Two photons with linear polarizations $e_1$ and $e_2$ collide head-on and become an electron–positron pair. Follow the electron that leaves at right angles to the beam, with azimuth $\varphi$ measured from $e_1$. In the centre-of-mass frame its speed is $\beta c$, and it carries half the collision energy $\sqrt s$. The radius $P$ of each curve is the squared amplitude at lowest order, summed over the spins of the pair and divided by $8e^4$ ($e$ is the coupling). Flux and phase-space factors are left out.

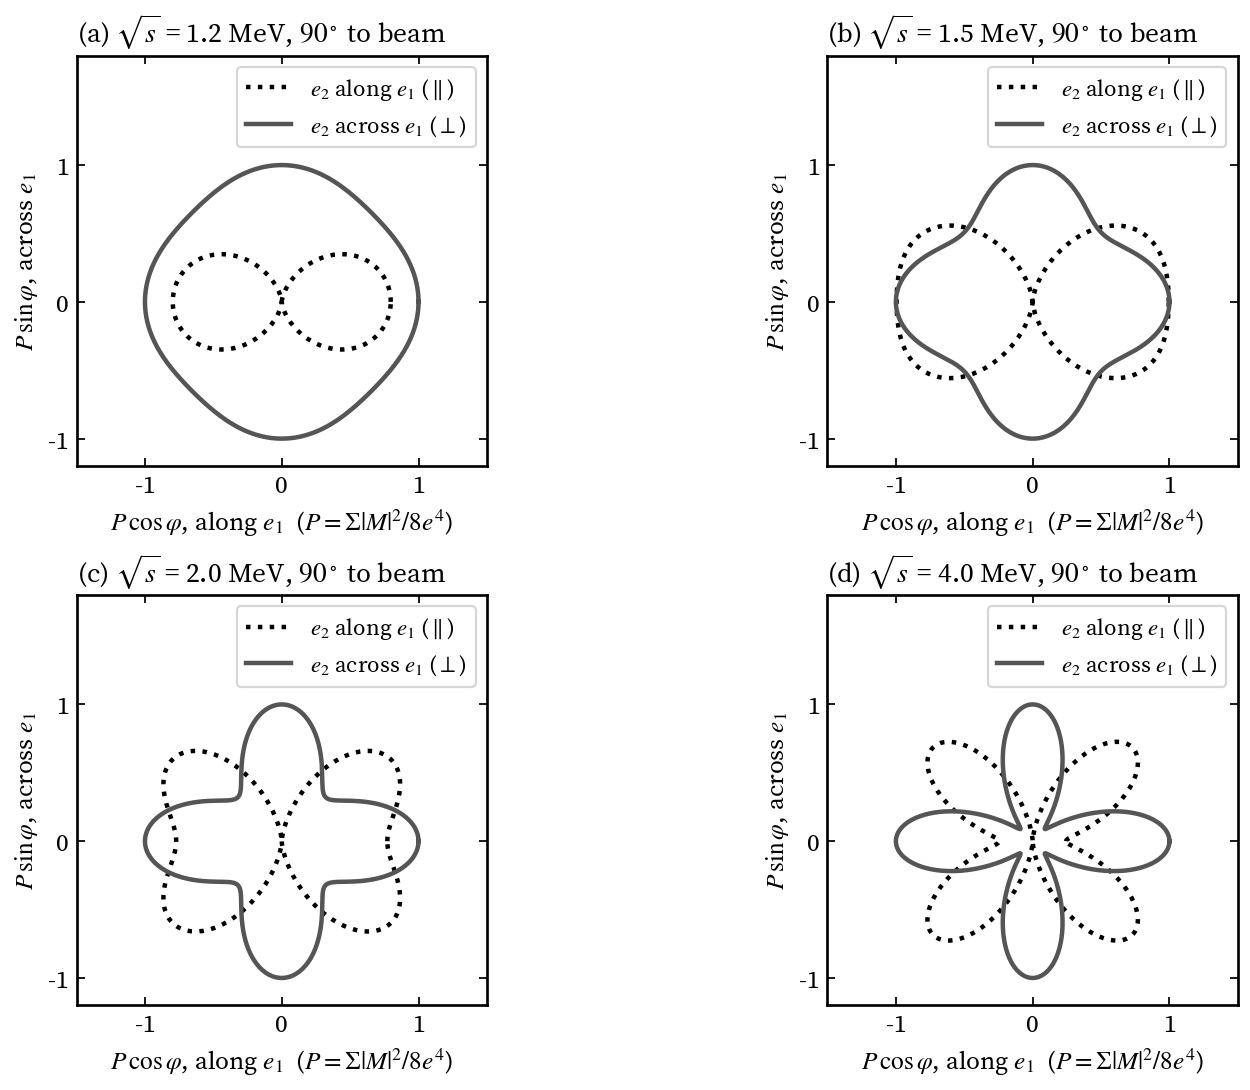

**Exercise**

For parallel polarizations, theory gives

$$P=1-A^2,\qquad A=1-2\beta^2\cos^2\varphi .$$

Treat the electron's rest energy $mc^2$ as unknown.

1. Consider the electron emitted exactly along $e_1$. Find its speed in panels (a) and (c) from the dotted curves. Justify your choice of root from the shape of each curve.
2. Find $mc^2$ from each panel separately.
3. At what collision energy is $P$ largest for emission along $e_1$? Where does the direction of largest $P$ go above that energy?

**Solution**

**1.** The electron along $e_1$ has $\varphi=0$, so the dotted curve's crossing of the positive horizontal axis gives $P$ directly. The readings are about 0.80 in (a) and 0.77 in (c). Each allows two speeds:

$$\beta^2=\tfrac12\left(1\pm\sqrt{1-P}\right).$$

Turning away from the axis lowers $\cos^2\varphi$ and so raises $A$. If $A$ is positive on the axis, it moves further from zero and the radius shrinks. If $A$ is negative, it first moves towards zero and the radius grows.

In (a) the dotted lobe is longest on the axis, so $A>0$ and the minus sign holds:

$$\beta^2=\tfrac12(1-0.447)=0.28,\qquad \beta\approx0.53 .$$

In (c) the lobe is dented on the axis and reaches further out on either side, so $A<0$ and the plus sign holds:

$$\beta^2=\tfrac12(1+0.480)=0.74,\qquad \beta\approx0.86 .$$

Nearly equal radii thus belong to very different speeds.

**2.** With energy $\sqrt s/2$ per particle, $mc^2=\tfrac12\sqrt s\,\sqrt{1-\beta^2}$:

- (a) $0.60\times\sqrt{0.72}\approx0.51$ MeV
- (c) $1.00\times\sqrt{0.26}\approx0.51$ MeV

The two panels agree. Exchanging the roots would give 0.32 and 0.86 MeV, two different masses for one particle.

**3.** On the axis, $P=4\beta^2(1-\beta^2)$. The first factor suppresses slow electrons, the second fast ones. The maximum, $P=1$, lies at $\beta^2=\tfrac12$, where

$$\sqrt s=2\sqrt2\,mc^2\approx1.44\ \text{MeV}.$$

Panel (b) lies just above this energy, and its dotted curve still almost touches 1 on the axis.

At higher energy $A=0$ moves off the axis, to $\cos^2\varphi=1/(2\beta^2)$. The single maximum splits into two, which swing towards $\pm45^\circ$ as $\beta\to1$. In (d) they are nearly there, while the electron along $e_1$ is left in the notch between them.